# How do I get the winding-number statistics of colloids that cannot pass each other on a driven ring?

I model colloids driven around a ring of traps as follows. There are $L$ traps and $N$ colloids, with $1\le N\le L-1$ and at most one colloid per trap. Each colloid hops to the next trap in the driving direction at rate $w$, provided that trap is empty. There are no backward hops and no other interactions. This is the totally asymmetric simple exclusion process on a ring.

A lone colloid makes a Poisson number of hops, but for $N>1$ the colloids block each other. How does one derive the Derrida–Lebowitz generating function for their total displacement? What does it give for the mean, the variance and the rare fluctuations of the number of turns made by one marked colloid?

---

## Answer

Measure time by $\tau=wt$, and let $Y$ be the total number of hops made by all colloids up to that time, starting from any fixed configuration. Write $\rho=N/L$ and $\chi=\rho(1-\rho)$. The quantity to be found is

$$\lambda(\gamma)=\lim_{\tau\to\infty}\frac1\tau\ln\langle e^{\gamma Y}\rangle ,\tag{1}$$

for real $\gamma$. The limit of long times is taken at fixed $L$ and $N$, before any limit of large rings.

### Problem 1. The eigenvalue problem

*Show that $\lambda(\gamma)$ is the leading eigenvalue of a finite matrix, and relate it to the cumulants of $Y$.*

**Solution.** Let $P(C,Y,\tau)$ be the probability of configuration $C$ and hop count $Y$, and put $F(C,\tau)=\sum_Y e^{\gamma Y}P(C,Y,\tau)$. A hop raises $Y$ by one, so each gain term of the master equation acquires a factor $e^\gamma$:

$$\frac{dF(C)}{d\tau}=e^{\gamma}\sum_{C'\to C}F(C')-m(C)F(C)\equiv(M_\gamma F)(C).\tag{2}$$

The sum runs over configurations that lead to $C$ in one hop, and $m(C)$ is the number of colloids free to hop in $C$.

Forward hops can pack the colloids together, move the pack anywhere and spread it into any configuration, so $M_\gamma$ is irreducible. Adding $N$ times the identity makes all its entries non-negative. By the Perron–Frobenius theorem, $M_\gamma$ has a simple real eigenvalue that exceeds the real parts of all the others, with positive left and right eigenvectors. This eigenvalue governs the growth of $\langle e^{\gamma Y}\rangle=\sum_C F(C,\tau)$ and therefore equals $\lambda(\gamma)$. Conservation of probability gives $\lambda(0)=0$.

A simple eigenvalue of an analytic matrix is analytic, so $\lambda$ is analytic along the whole real axis. The gap to the other eigenvalues persists for small complex $\gamma$, which allows (1) to be differentiated at $\gamma=0$. In the expansion

$$\lambda=J\gamma+\frac{\Delta}{2}\gamma^2+\frac{K_3}{6}\gamma^3+\dots\tag{3}$$

the coefficients $J$, $\Delta$ and $K_3$ are thus the growth rates of the mean, the variance and the third cumulant of $Y$.

### Problem 2. The mean current and a small ring

*Find $J$ for any $L$ and $N$, and the whole function $\lambda(\gamma)$ for $L=4$, $N=2$.*

**Solution.** Call a maximal run of occupied traps a cluster. Each cluster offers one way out of a configuration, by a hop of its front colloid, and one way in, by the arrival of its rear colloid. Gains and losses in (2) then balance at $\gamma=0$ for constant $F$, so the stationary distribution is uniform.

A given trap is then occupied and the next one empty with probability $N(L-N)/[L(L-1)]$. Summing over the $L$ traps gives

$$J=\frac{N(L-N)}{L-1}.\tag{4}$$

For $L=4$, $N=2$ the colloids are either adjacent or opposite. An adjacent pair has one hop, which makes it opposite. An opposite pair has two hops, each of which makes it adjacent. Summing $F$ over each class reduces (2) to the matrix

$$\begin{pmatrix}-1&2e^\gamma\\ e^\gamma&-2\end{pmatrix}.$$

Its eigenvalues obey $(\lambda+1)(\lambda+2)=2e^{2\gamma}$, and the larger one is

$$\lambda=\tfrac12\left(\sqrt{1+8e^{2\gamma}}-3\right).\tag{5}$$

### Problem 3. Eigenvectors by the Bethe ansatz

*Label a configuration by positions $x_1<\dots<x_N<x_1+L$. Take complex numbers $y_1,\dots,y_N$ different from $0$ and $-1$, put $k_a=e^\gamma(1+y_a)$, and define*

$$\psi(x_1,\dots,x_N)=\det\left[y_a^{-j}\,k_a^{x_j}\right]_{a,j=1}^N .\tag{6}$$

*Show that $M_\gamma\psi=E\psi$ with*

$$E=-\sum_{a=1}^N\frac{y_a}{1+y_a},\tag{7}$$

*provided that there is a number $B$ with*

$$y_a^N=B(1+y_a)^L\quad\text{for all }a,\qquad B=(-1)^{N-1}e^{\gamma L}\prod_{b=1}^N y_b .\tag{8}$$

**Solution.** When no two colloids are adjacent, the eigenvalue equation reads

$$E\psi=\sum_{j=1}^N\left[e^\gamma\psi(\dots,x_j-1,\dots)-\psi\right].\tag{9}$$

Each term of the determinant is a product of $N$ exponentials containing each $k_a$ once. It satisfies (9) at all integer arguments with $E=\sum_a(e^\gamma/k_a-1)$, which is (7).

When $x_j=x$ and $x_{j+1}=x+1$, two terms of (9) are absent from the true equation (2). Colloid $j+1$ cannot have come from $x$, and colloid $j$ cannot leave. Equation (9) remains correct if these two terms cancel:

$$e^\gamma\psi(\dots,x,x,\dots)-\psi(\dots,x,x+1,\dots)=0.\tag{10}$$

The two determinants differ in column $j+1$ alone, so the left side is a single determinant whose column $j+1$ has the entries

$$y_a^{-j-1}k_a^x\,(e^\gamma-k_a)=-e^\gamma\,y_a^{-j}k_a^x .$$

This is proportional to column $j$, which proves (10).

On the ring, $(x_2,\dots,x_N,x_1+L)$ is the same configuration as $(x_1,\dots,x_N)$, so $\psi$ must take the same value on both. In the determinant for the former, move the last column to the front, which gives a sign $(-1)^{N-1}$, and take a factor $y_a$ out of each row $a$. The result is (6) with its first column multiplied, in row $a$, by $y_a^{-N}k_a^L$.

By the first condition in (8), this multiplier is $e^{\gamma L}/B$ in every row. The total factor is $(-1)^{N-1}e^{\gamma L}\prod_b y_b/B$, which equals one by the second condition. This periodicity also extends (10) to a contact between colloids $N$ and $1$.

### Problem 4. The roots that give the leading eigenvalue

*For small real $B\ne0$, construct a solution of (8) and show that it has $E=\lambda(\gamma)$.*

**Solution.** Let $\beta$ be an $N$th root of $B$ and $\omega=e^{2\pi i/N}$. With the principal branch of the power, consider

$$y_a=\omega^a\beta\,(1+y_a)^{L/N},\qquad a=1,\dots,N.$$

By the implicit function theorem each equation has one solution near zero, $y_a=\omega^a\beta\,[1+O(\beta)]$. These $N$ numbers are distinct, and raising the equations to the power $N$ gives the first condition in (8).

Multiplying the equations together and using $\prod_a\omega^a=(-1)^{N-1}$ gives

$$\prod_a y_a=(-1)^{N-1}B\prod_a(1+y_a)^{L/N}.$$

The second condition in (8) therefore holds if we set

$$\gamma=-\frac1N\sum_{a=1}^N\ln(1+y_a).\tag{11}$$

For real $B$ the set of small roots is closed under complex conjugation, so this $\gamma$ is real.

As $B\to0$, both $\gamma$ and $E$ tend to zero and every $k_a$ tends to one. After a factor $\beta^{-j}$ is taken out of each column $j$, the determinant (6) tends to $\det[\omega^{-aj}]$, a non-zero Vandermonde determinant that is the same for all configurations. Hence $\psi$ does not vanish for small $B$, and $E$ is an eigenvalue.

Zero is a simple eigenvalue of $M_0$, so for small $\gamma$ the matrix $M_\gamma$ has a single eigenvalue near zero. By Problem 1 that eigenvalue is $\lambda(\gamma)$, and so $E=\lambda(\gamma)$.

### Problem 5. The generating function

*Evaluate the sums (7) and (11) as power series in $B$, and find an interval of $B$ on which they represent $\lambda(\gamma)$.*

**Solution.** Take a circle $|y|=r<1$ and $|B|$ so small that $|B|(1+r)^L<r^N$. By Rouché's theorem the polynomial $y^N-B(1+y)^L$ has $N$ zeros inside the circle, and for small $B$ they are the $y_a$ of Problem 4. For a function $f$ analytic in $|y|<1$ with $f(0)=0$, the residue theorem gives

$$\sum_a f(y_a)=\oint\frac{dy}{2\pi i}\,f(y)\,\frac{d}{dy}\left\{N\ln y+\ln\left[1-B\frac{(1+y)^L}{y^N}\right]\right\}.$$

The first term contributes $Nf(0)=0$. The second logarithm is single-valued on the circle, so we can integrate by parts and expand it in its uniformly convergent series:

$$\sum_a f(y_a)=\sum_{n\ge1}\frac{B^n}{n}\,[y^{nN-1}]\left\{f'(y)(1+y)^{nL}\right\}.\tag{12}$$

Here $[y^p]$ denotes the coefficient of $y^p$.

For (11), take $f=-N^{-1}\ln(1+y)$, for which the coefficient is $-N^{-1}\binom{nL-1}{nN-1}$. For (7), take $f=-y/(1+y)$, for which $f'=-(1+y)^{-2}$ and the coefficient is $-\binom{nL-2}{nN-1}$. Writing out the binomials and using $n\,(nN-1)!=(nN)!/N$ gives the **Derrida–Lebowitz formula**:

$$\gamma=-\sum_{n\ge1}B^n\,\frac{(nL-1)!}{(nN)!\,(nL-nN)!},\tag{13}$$

$$\lambda=-N\sum_{n\ge1}B^n\,\frac{(nL-2)!}{(nN)!\,(nL-nN-1)!}.\tag{14}$$

Eliminating $B$ between the two series gives $\lambda(\gamma)$ near $\gamma=0$.

Write them as $\gamma=-\sum_n a_nB^n$ and $\lambda=-\sum_n b_nB^n$, with

$$a_n=\frac1{nL}\binom{nL}{nN},\qquad b_n=\frac{nN(L-N)}{nL-1}\,a_n .$$

For $nL\to\infty$ at fixed $\rho$, Stirling's formula gives

$$a_n\simeq\frac{B_c^{-n}}{n^{3/2}\sqrt{2\pi\chi L^3}},\qquad B_c=\rho^N(1-\rho)^{L-N},\tag{15}$$

where $\simeq$ means that the ratio of the two sides tends to one. The ratio $b_n/a_n$ has a finite non-zero limit as $n\to\infty$, so both series have radius of convergence $B_c$.

The leading eigenvalue evaluated at $\gamma(B)$ and the series (14) are both real-analytic on $-B_c<B<B_c$, and they agree near zero. By the identity theorem they agree on this whole interval.

### Problem 6. The cumulants

*Extract $J$, $\Delta$ and $K_3$, and compare them with Problem 2.*

**Solution.** At first order in $B$ we find $J=b_1/a_1=N(L-N)/(L-1)$, in agreement with (4). Since $Ja_n-b_n=Ja_n(n-1)/(nL-1)$, subtracting the mean removes the first term:

$$\lambda-J\gamma=J\sum_{n\ge2}\frac{n-1}{nL-1}\,a_nB^n .\tag{16}$$

Inverting (13) gives $B=-\gamma/a_1-a_2\gamma^2/a_1^3+O(\gamma^3)$. Through third order in $\gamma$, therefore,

$$B^2=\frac{\gamma^2}{a_1^2}+\frac{2a_2\gamma^3}{a_1^4},\qquad B^3=-\frac{\gamma^3}{a_1^3}.$$

Insert these in (16) and compare with (3). The second order gives $\Delta=2Ja_2/[(2L-1)a_1^2]$, that is,

$$\Delta=\frac{L\,N(L-N)}{(L-1)(2L-1)}\,\frac{\binom{2L}{2N}}{\binom{L}{N}^2}.\tag{17}$$

The third order gives

$$K_3=12J\left[\frac{a_2^2}{(2L-1)a_1^4}-\frac{a_3}{(3L-1)a_1^3}\right].\tag{18}$$

For $N=1$ we have $a_1=1$, $a_2=(2L-1)/2$ and $a_3=(3L-1)(3L-2)/6$. Then $J=\Delta=K_3=1$, as for a Poisson process of unit rate.

For $L=4$, $N=2$, equations (17) and (18) give $\Delta$ = 1.4815 and $K_3$ = 1.3827. The second and third derivatives of (5) at $\gamma=0$ are 1.4815 and 1.3827, the same values.

### Problem 7. Large rings

*Find the behaviour of $\Delta$, and of the generating function near $\gamma=0$, for $L\to\infty$ at fixed $0<\rho<1$.*

**Solution.** By (15), $\binom{2L}{2N}/\binom LN^2\simeq\sqrt{\pi\chi L}$. The prefactor in (17) behaves as $\chi L/2$, so

$$\Delta\simeq\frac{\sqrt\pi}{2}\,[\rho(1-\rho)]^{3/2}L^{3/2}.\tag{19}$$

Because $J\simeq\chi L$, the ratio of variance to mean is $\Delta/J\simeq\tfrac12\sqrt{\pi\chi L}$. It grows without bound, whereas it equals one for a Poisson count.

For the generating function in a window of $\gamma$ of order $L^{-3/2}$, hold $s=B/B_c$ fixed with $|s|<1$ and insert (15) in (13) and (16). After the powers of $L$ are taken out, the terms are bounded by a constant times $|s|^n$, so the limit can be taken term by term. With $\mathrm{Li}_p(s)=\sum_{n\ge1}s^n/n^p$,

$$\sqrt{2\pi\chi L^3}\;\gamma\to-\mathrm{Li}_{3/2}(s),$$

$$\sqrt{\frac{2\pi L^3}{\chi}}\,(\lambda-J\gamma)\to\mathrm{Li}_{3/2}(s)-\mathrm{Li}_{5/2}(s).$$

In this limit the density and the ring size set the scales of the two axes, and the rescaled curve is the same for all densities.

### Problem 8. The winding number of one colloid

*Let $Y_i$ be the number of hops of a marked colloid $i$, and $W=Y_i/L$ its winding number, counted with fractions of a turn. Find the long-time statistics of $W$ in terms of the physical time $t$.*

**Solution.** Follow the positions without reducing them modulo $L$. For $i<j$, the distance $x_j-x_i$ equals $j-i$ plus the number of empty traps between the two colloids. That number stays between $0$ and $L-N$, so $|Y_i-Y_j|\le L-N$ at all times. Averaging over $j$ and dividing by $L$ gives

$$\left|W-\frac{Y}{NL}\right|\le1-\rho .\tag{20}$$

For real $\theta$, the averages $\langle e^{\theta W}\rangle$ and $\langle e^{\theta Y/(NL)}\rangle$ thus differ by a factor of at most $e^{|\theta|(1-\rho)}$. This factor does not depend on time, so

$$\lim_{t\to\infty}\frac1t\ln\langle e^{\theta W}\rangle=w\,\lambda\!\left(\frac{\theta}{NL}\right).\tag{21}$$

By (20), the means of $W$ and $Y/(NL)$ differ by at most $1-\rho$, and so do their standard deviations. Hence

$$\frac{\langle W\rangle}{t}\to\Omega=\frac{w(L-N)}{L(L-1)},\qquad \frac{\operatorname{Var}W}{t}\to\frac{w\Delta}{N^2L^2}.\tag{22}$$

A lone colloid has the mean rate $w/L$ and the variance rate $w/L^2$. Blocking therefore multiplies the variance rate by $\Delta/N^2$, and on large rings (19) gives

$$\frac{\Delta}{N^2}\simeq\frac{\sqrt\pi}{2}\,\frac{(1-\rho)^{3/2}}{\sqrt{\rho L}} .$$

This factor tends to zero as $L^{-1/2}$, although the ratio $\Delta/J$ for the total count diverges.

For rare fluctuations, define $\delta=\lambda'(\gamma)-J$. Dividing the $B$-derivative of (16) by that of (13) gives

$$\delta=-J\;\frac{\sum_{n\ge2}\frac{n(n-1)}{nL-1}\,a_nB^n}{\sum_{n\ge1}n\,a_nB^n}.\tag{23}$$

The limit (21) is finite and differentiable for all real $\theta$, so the Gärtner–Ellis theorem applies. The probability that $W/t$ lies beyond $\Omega+w\delta/(NL)$, on the side away from $\Omega$, is $\exp[-It+o(t)]$. The rate $I$ is the Legendre transform of (21), taken at $\theta=NL\gamma$:

$$I=w\left[\gamma\delta-(\lambda-J\gamma)\right].\tag{24}$$

For $-B_c<B<B_c$, equations (13), (16), (23) and (24) give $I$ as a function of $\delta$, with $B$ as the parameter. This covers only a bounded interval of $\gamma$, and hence of $\delta$, around zero, because by (15) the series (13) converges absolutely at $|B|=B_c$.

Near the mean, (3) gives $\gamma=\delta/\Delta-K_3\delta^2/(2\Delta^3)+O(\delta^3)$. Integrating $dI/d\delta=w\gamma$ then yields

$$\frac Iw=\frac{\delta^2}{2\Delta}-\frac{K_3\,\delta^3}{6\Delta^3}+O(\delta^4),\tag{25}$$

whose first term is the Gaussian approximation.

### Problem 9. A driven ring in numbers

*Take a model ring with the assumed parameters $L$ = 30 traps, $N$ = 10 colloids and $w$ = 2 s$^{-1}$. Evaluate the leading long-time terms of the mean and the spread of the winding number at $t$ = 36000 s, and compare them with those of a lone colloid. Then find the exponents $It$ for runs with too many and too few turns.*

**Solution.** Equations (4), (17) and (18) give $J$ = 6.90, $\Delta$ = 16.3 and $K_3$ = −118. The large-ring form (19) gives 15.3 for $\Delta$.

By (22), the marked colloid of this model winds at $\Omega$ = 0.0460 turns per second. The leading terms are a mean of 1655 turns and a standard deviation of 3.61 turns. A lone colloid makes 2400 turns with a standard deviation of 8.94 turns. Blocking thus multiplies the mean rate by 0.690 and the variance rate by 0.163.

The variance factor $\Delta/N^2$ drops much faster than the mean factor $J/N$ as the first colloids are added, and it stays below the mean factor for all $N>1$. The plot shows both against $N$ at fixed $L$ = 30, with (4) and (17) drawn as continuous curves through the integer values of $N$. The large-ring form (19) follows the variance factor over the whole range, lying slightly below it.

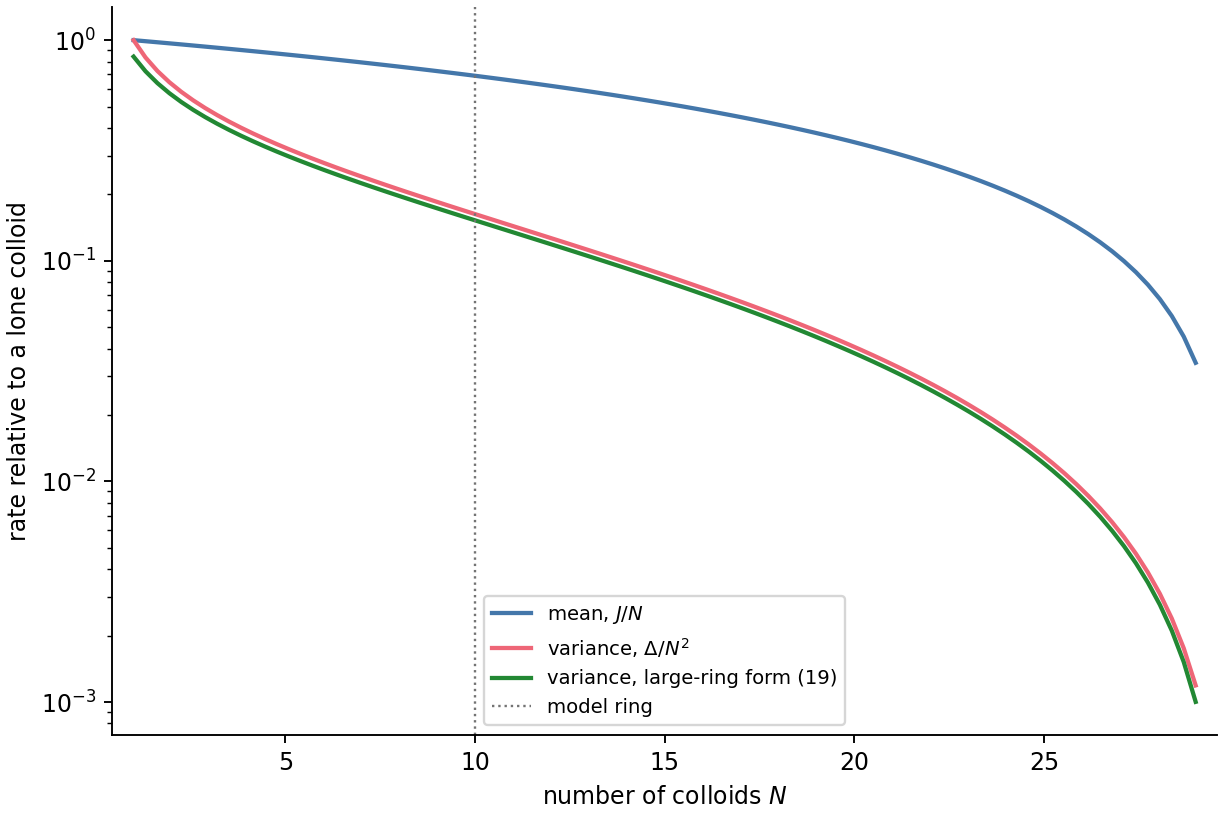

For the rare runs, choose four values of $B/B_c$ and sum the series. The excess number of turns over $\Omega t$ is $wt\delta/(NL)$, the exponent follows from (24), and its Gaussian approximation is $wt\delta^2/(2\Delta)$.

| $B/B_c$ | Excess turns | Exponent $It$ | Gaussian exponent |
|---|---|---|---|
| −0.7 | 11.3 | 4.922 | 4.889 |
| −0.35 | 6.21 | 1.485 | 1.480 |
| 0.35 | −8.12 | 2.519 | 2.532 |
| 0.7 | −20.4 | 15.80 | 16.00 |

The exponent exceeds the Gaussian one in the two rows with a surplus of turns and falls below it in the two rows with a deficit. This is the sign of the cubic term in (25), since $K_3<0$ for this ring. At long times, a small deficit in the winding rate of the marked colloid is therefore exponentially more probable than a surplus of the same size.